\section{Stress readings from three cooldowns}

A polyimide passivation on a silicon wafer leaves its cure at 350\,$^\circ$C without stress and cools at a constant rate $q=-dT/dt>0$. Three wafers with the same film are cooled at three rates, and the film stress is read on the way down at 125\,$^\circ$C and at 25\,$^\circ$C. The readings below are made for this exercise and rounded to a tenth of a megapascal. Tension counts as positive.

\begin{center}
\begin{tabular}{cccc}
wafer & $q$ (K/s) & $\sigma$ at 125\,$^\circ$C (MPa) & $\sigma$ at 25\,$^\circ$C (MPa)\\ \hline
1 & 0.003 & 18.9 & 32.2\\
2 & 0.03 & 21.3 & 34.4\\
3 & 0.3 & 23.7 & 36.9
\end{tabular}
\end{center}

Each reading has an independent standard error $u=$ 0.1\,MPa. The rates and temperatures are taken as free of error.

\textbf{Problem.} Treat the film as a Maxwell solid whose relaxation time follows an Arrhenius law. Infer its thermoelastic slope, its activation enthalpy $H$ and its relaxation time $\tau_r$ at the reference temperature $T_r$ of 290\,$^\circ$C. Find the standard errors of $H$ and $\tau_r$.

The faster a wafer cools, the higher its final stress. The solution turns the readings on each wafer into a temperature, the effective stress-free temperature, and then infers $H$ and $\tau_r$ from the values of that temperature at two cooling rates.

\section{The forward model}

The film is thin enough that the wafer imposes its own thermal strain. Let $M$ be the biaxial modulus of the film and $\Delta\alpha=\alpha_{\rm film}-\alpha_{\rm wafer}>0$, both independent of temperature. Cooling then stretches the film, relative to its free size, at the rate $q\,\Delta\alpha$. In a Maxwell solid this rate is the sum of an elastic part $\dot\sigma/M$ and a viscous part $\sigma/(M\tau)$. With $S=M\,\Delta\alpha$,
\begin{equation}
\frac{d\sigma}{dt}+\frac{\sigma}{\tau(T)}=Sq ,
\qquad
\frac{d\sigma}{dT}=-S+\frac{\sigma}{q\,\tau(T)} .
\label{eq:maxwell}
\end{equation}
Temperatures in all formulas are absolute, with 0\,$^\circ$C equal to 273.15\,K. The relaxation time is
\begin{equation}
\tau(T)=\tau_r\exp\left[\theta\left(\frac1T-\frac1{T_r}\right)\right],
\qquad \theta=\frac HR ,
\label{eq:arrhenius}
\end{equation}
where $R$ is the gas constant.

Equation (\ref{eq:maxwell}) is linear. Each small stress $S\,dT$ created at temperature $T$ decays during the rest of the cooldown, so that the stress at a lower temperature $T_e$ is
\begin{equation}
\sigma(T_e)=S\int_{T_e}^{T_0}
\exp\left[-\int_{T_e}^{T}\frac{dT'}{q\,\tau(T')}\right]dT ,
\label{eq:history}
\end{equation}
with $T_0$ the cure temperature. The effective stress-free temperature $T_{\rm sf}$ is defined by
\begin{equation}
\sigma(T_e)=S\,(T_{\rm sf}-T_e) .
\label{eq:def}
\end{equation}
It is the temperature from which a purely elastic film would have to cool to reach the same stress.

\subsection{Where relaxation stops}

Define a temperature $T_*$ and a width $w$ by
\begin{equation}
q\,\tau(T_*)=w,\qquad w=\frac{RT_*^2}{H}=\frac{T_*^2}{\theta} .
\label{eq:tstar}
\end{equation}
As $T$ rises, $q\tau(T)$ falls and $T^2/\theta$ grows, so there is one such temperature. Measure temperature from it in units of the width, $x=(T-T_*)/w$, and let $\epsilon=w/T_*=T_*/\theta$. Then
\begin{equation}
\frac{dT}{q\,\tau(T)}=\exp\left(\frac{x}{1+\epsilon x}\right)dx .
\label{eq:rate}
\end{equation}
For $\epsilon\ll1$ the exponent near $T_*$ is $x$. Let $X=(T_*-T_e)/w$ and $Y=(T_0-T_*)/w$, and take both to be much larger than 1. The inner integral in Eq.~(\ref{eq:history}) becomes $e^x-e^{-X}$, which tends to $e^x$, and an integration by parts gives
\begin{equation}
\int_{-X}^{Y}\exp(-e^x)\,dx
\;\to\; X+\int_0^\infty e^{-v}\ln v\,dv = X-\gamma ,
\label{eq:gamma}
\end{equation}
where $v=e^x$ and $\gamma=$ 0.5772 is Euler's constant. The stress is therefore $Sw(X-\gamma)$. Comparison with Eq.~(\ref{eq:def}) yields
\begin{equation}
T_{\rm sf}=T_*-\gamma\,\frac{RT_*^2}{H} .
\label{eq:tsf}
\end{equation}
The premises are $w\ll T_*$, $w\ll T_*-T_e$ and $w\ll T_0-T_*$. Under them neither the cure temperature nor the temperature of the reading enters $T_{\rm sf}$. Both readings on one wafer thus lie on one straight line of slope $-S$.

\section{From readings to stress-free temperatures}

The three wafers share $S$ but differ in $T_{\rm sf}$. Their readings are fitted by three parallel lines. Let $\bar T$ be the mean of the two reading temperatures, $\Delta T$ their difference, and $\bar\sigma_i$ the mean of the two readings on wafer $i$. Least squares with equal errors gives
\begin{equation}
S=\frac{1}{3\,\Delta T}\sum_{i=1}^{3}
\left(\sigma_i^{\rm cold}-\sigma_i^{\rm warm}\right),
\qquad
T_{{\rm sf},i}=\bar T+\frac{\bar\sigma_i}{S} .
\label{eq:fit}
\end{equation}
The slope is $S=$ 0.132\,MPa/K. The stress-free temperatures are 541.7\,K, 559.1\,K and 577.7\,K for wafers 1, 2 and 3. The model contains $M$ and $\Delta\alpha$ only as the product $S$, so these data cannot separate them.

\section{From stress-free temperatures to the relaxation time}

Two unknowns remain, $\theta$ and $\tau_r$. Wafers 1 and 3 determine them, and wafer 2 is kept as a check.

For a trial value of $\theta$, Eq.~(\ref{eq:tsf}) is a quadratic equation for $T_*$. The root that tends to $T_{\rm sf}$ for large $\theta$ is
\begin{equation}
T_i=\frac{\theta}{2\gamma}
\left[1-\sqrt{1-\frac{4\gamma\,T_{{\rm sf},i}}{\theta}}\,\right] ,
\label{eq:quad}
\end{equation}
where $T_i$ is short for $T_*$ of wafer $i$. Equation (\ref{eq:tstar}), written for both wafers and divided, removes $\tau_r$:
\begin{equation}
\ln\frac{q_3}{q_1}
=\theta\left(\frac1{T_1}-\frac1{T_3}\right)+2\ln\frac{T_3}{T_1} .
\label{eq:ratio}
\end{equation}
With Eq.~(\ref{eq:quad}) inserted, this is one equation for $\theta$. Its numerical solution gives
\begin{itemize}
\item $H=R\theta=$ 324\,kJ/mol;
\item $T_1=$ 546.1\,K and $T_3=$ 582.7\,K;
\item $w_1=$ 7.66\,K and $w_3=$ 8.73\,K.
\end{itemize}
The relaxation time follows from either wafer, for instance
\begin{equation}
\tau_r=\frac{T_1^2}{\theta q_1}
\exp\left[\theta\left(\frac1{T_r}-\frac1{T_1}\right)\right] ,
\label{eq:taur}
\end{equation}
which is 297\,s.

\subsection{Two checks}

The first check concerns the premises. On wafer 1 the warmer reading lies 19.3 widths below $T_1$. On wafer 3 the cure temperature lies 4.63 widths above $T_3$. The ratio $w_3/T_3$ is 0.0150; its effect is worked out in the last section but one.

The second check uses wafer 2. With the inferred $\theta$ and $\tau_r$, Eqs.~(\ref{eq:tstar}) and (\ref{eq:tsf}) predict a stress-free temperature of 559.1\,K for its cooling rate. The value from its readings is 559.1\,K. The difference is smaller than $u/(\sqrt2\,S)=$ 0.54\,K, the part of the standard error of $T_{{\rm sf},2}$ that comes from $\bar\sigma_2$.

The film stress $\sigma$ is plotted against temperature for the three cooling rates, with $S=$ 0.132\,MPa/K, $H=$ 324\,kJ/mol and $\tau_r=$ 297\,s held fixed; the curves follow from Eq.~(\ref{eq:history}) with the exponent in Eq.~(\ref{eq:rate}) replaced by $x$ and the cure temperature taken far above $T_*$. On the way down each curve bends from nearly zero stress into a straight line, and faster cooling shifts this line to higher stress without changing its slope. The readings at both temperatures lie on the straight parts.

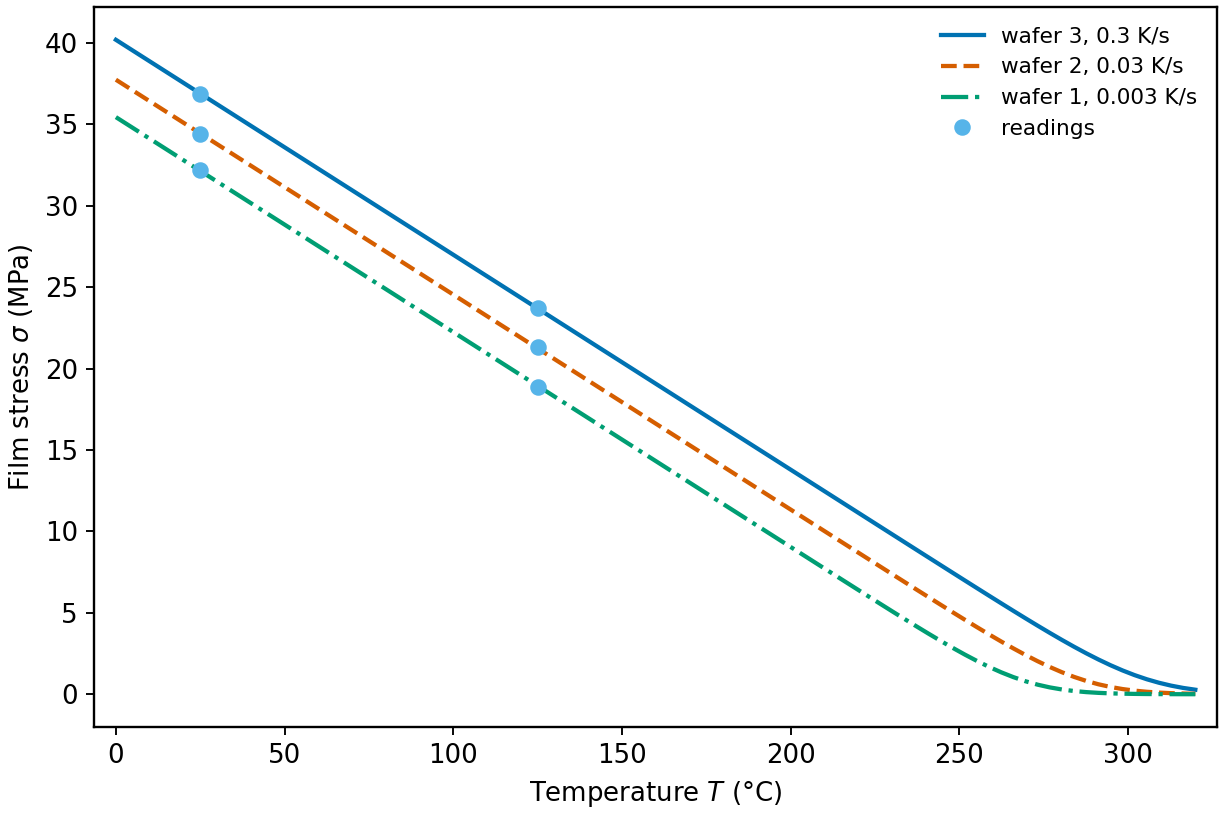

\section{How errors in the readings carry through}

\subsection{Errors of the stress-free temperatures}

The mean and the difference of two readings with equal independent errors are uncorrelated. Hence each $\bar\sigma_i$ is uncorrelated with $S$, and
\begin{equation}
u(\bar\sigma_i)=\frac{u}{\sqrt2},
\qquad
u(S)=\sqrt{\frac23}\,\frac{u}{\Delta T} .
\label{eq:uS}
\end{equation}
With $a_i=T_{{\rm sf},i}-\bar T$, differentiation of Eq.~(\ref{eq:fit}) gives
\begin{equation}
dT_{{\rm sf},i}=\frac{d\bar\sigma_i}{S}-a_i\,\frac{dS}{S} .
\label{eq:dtsf}
\end{equation}
The first term is independent from wafer to wafer. The second moves all wafers in the same direction. The relative error of the slope is 0.62\,\%.

\subsection{Sensitivity to the cooling rate}

The error formulas use the rate derivative of the forward model. At fixed $\theta$ and $\tau_r$, Eq.~(\ref{eq:tstar}) gives $dT_*/d\ln q=w/(1+2\epsilon)$, and Eq.~(\ref{eq:tsf}) gives $dT_{\rm sf}/dT_*=1-2\gamma\epsilon$. Define $k$ as the reciprocal of the resulting rate sensitivity:
\begin{equation}
\frac{dT_{\rm sf}}{d\ln q}=\frac1k,
\qquad
k=\frac{1+2\epsilon}{w\,(1-2\gamma\epsilon)} .
\label{eq:k}
\end{equation}

\subsection{Error of the activation enthalpy}

When $\theta$ also varies, Eq.~(\ref{eq:tsf}) yields
\begin{equation}
dT_i=\frac{dT_{{\rm sf},i}-\gamma w_i\,d\ln H}{1-2\gamma\epsilon_i} .
\label{eq:dT}
\end{equation}
Let $A=\theta(1/T_1-1/T_3)$. The differential of Eq.~(\ref{eq:ratio}) at fixed rates is
\begin{equation}
0=A\,d\ln H+\frac{1+2\epsilon_3}{w_3}\,dT_3
-\frac{1+2\epsilon_1}{w_1}\,dT_1 .
\end{equation}
Inserting Eq.~(\ref{eq:dT}) and collecting terms gives
\begin{equation}
d\ln H=\frac{k_1\,dT_{{\rm sf},1}-k_3\,dT_{{\rm sf},3}}{D},
\qquad
D=A-\gamma\,(k_3w_3-k_1w_1) .
\label{eq:dH}
\end{equation}
A stress-free temperature that is too high on the fast wafer makes the shift between the wafers too large and $H$ too small.

With Eq.~(\ref{eq:dtsf}) the variance splits into a part from the mean stresses and a part from the slope:
\begin{equation}
u^2(\ln H)=\frac{u^2}{2S^2}\,\frac{k_1^2+k_3^2}{D^2}
+\left(\frac{k_3a_3-k_1a_1}{D}\right)^2\frac{u^2(S)}{S^2} .
\label{eq:uH}
\end{equation}
The square roots of the two parts are 2.2\,\% and 0.16\,\%. The slope contributes less because its error enters as the difference $k_3a_3-k_1a_1$. Together they give a standard error of 2.2\,\%, or 7.1\,kJ/mol.

\subsection{Error of the relaxation time}

Let $B=\theta(1/T_r-1/T_1)$. The differential of the logarithm of Eq.~(\ref{eq:taur}), with Eq.~(\ref{eq:dT}) for $dT_1$, is
\begin{equation}
d\ln\tau_r=k_1\,dT_{{\rm sf},1}+C\,d\ln H,
\qquad
C=B-1-\gamma k_1w_1 .
\end{equation}
Equation (\ref{eq:dH}) turns this into
\begin{equation}
d\ln\tau_r=p_1\,dT_{{\rm sf},1}+p_3\,dT_{{\rm sf},3},
\quad
p_1=k_1\left(1+\frac CD\right),
\quad
p_3=-\frac{k_3C}{D} ,
\label{eq:dtau}
\end{equation}
and the variance is
\begin{equation}
u^2(\ln\tau_r)=\frac{u^2}{2S^2}\,(p_1^2+p_3^2)
+(p_1a_1+p_3a_3)^2\,\frac{u^2(S)}{S^2} .
\label{eq:utau}
\end{equation}
Here the mean stresses contribute 5.5\,\% and the slope 17\,\%, together 18\,\%. The slope now dominates. Since $p_1$ and $p_3$ are both positive, its effects on the two wafers add. For a relaxation time at another temperature, that temperature replaces $T_r$ in $B$.

By Eq.~(\ref{eq:uH}), repeated stress readings at each rate reduce the larger part of the error of $H$. By Eq.~(\ref{eq:uS}), a wider interval $\Delta T$ within the elastic range reduces $u(S)$, which sets the larger part of the error of $\tau_r$.

\section{The next term of the forward model}

Equation (\ref{eq:tsf}) is the leading term for small $\epsilon$, and its omission of the next term shifts the inferred parameters. To first order in $\epsilon$ the exponent in Eq.~(\ref{eq:rate}) is $x-\epsilon x^2$. The inner integral, for large $X$, is then
\begin{equation}
\int_{-\infty}^{x}e^{y}(1-\epsilon y^2)\,dy
=e^x-\epsilon\,(x^2-2x+2)\,e^x .
\end{equation}
Less relaxation is left below each temperature, so more stress survives. The integral in Eq.~(\ref{eq:gamma}) increases by $\epsilon b$ with
\begin{equation}
b=\int_0^\infty e^{-v}\left(\ln^2 v-2\ln v+2\right)dv
=\gamma^2+\frac{\pi^2}{6}+2\gamma+2 ,
\end{equation}
which is 5.13. The improved formula is
\begin{equation}
T_{\rm sf}=T_*-\gamma w+b\,\frac{w^2}{T_*} .
\label{eq:next}
\end{equation}
The added term is 0.55\,K for wafer 1 and 0.67\,K for wafer 3. Subtracting these amounts from the measured $T_{{\rm sf},i}$ and solving Eqs.~(\ref{eq:quad}) to (\ref{eq:taur}) again gives $H=$ 324\,kJ/mol and $\tau_r=$ 274\,s. Both changes are smaller than the standard errors found above.

The corrected parameters can be put back into Eq.~(\ref{eq:history}) with the full Arrhenius law and the actual temperature limits. For wafer 1 the numerical integral is cut off five widths above $T_*$, since the part beyond adds less than a billionth of a width. Numerical integration down to 25\,$^\circ$C returns stress-free temperatures of 541.7\,K for wafer 1 and 577.6\,K for wafer 3. Each agrees with the value from the readings to within $u/(\sqrt2\,S)$.

\section{Answer}

The inferred parameters of the model, with standard errors propagated through the leading formula, are
\begin{itemize}
\item $S=M\,\Delta\alpha=$ 0.132\,MPa/K, with a standard error of 0.62\,\%;
\item $H=$ 324\,kJ/mol, with a standard error of 2.2\,\%;
\item $\tau_r=$ 274\,s at 290\,$^\circ$C, with a standard error of 18\,\%.
\end{itemize}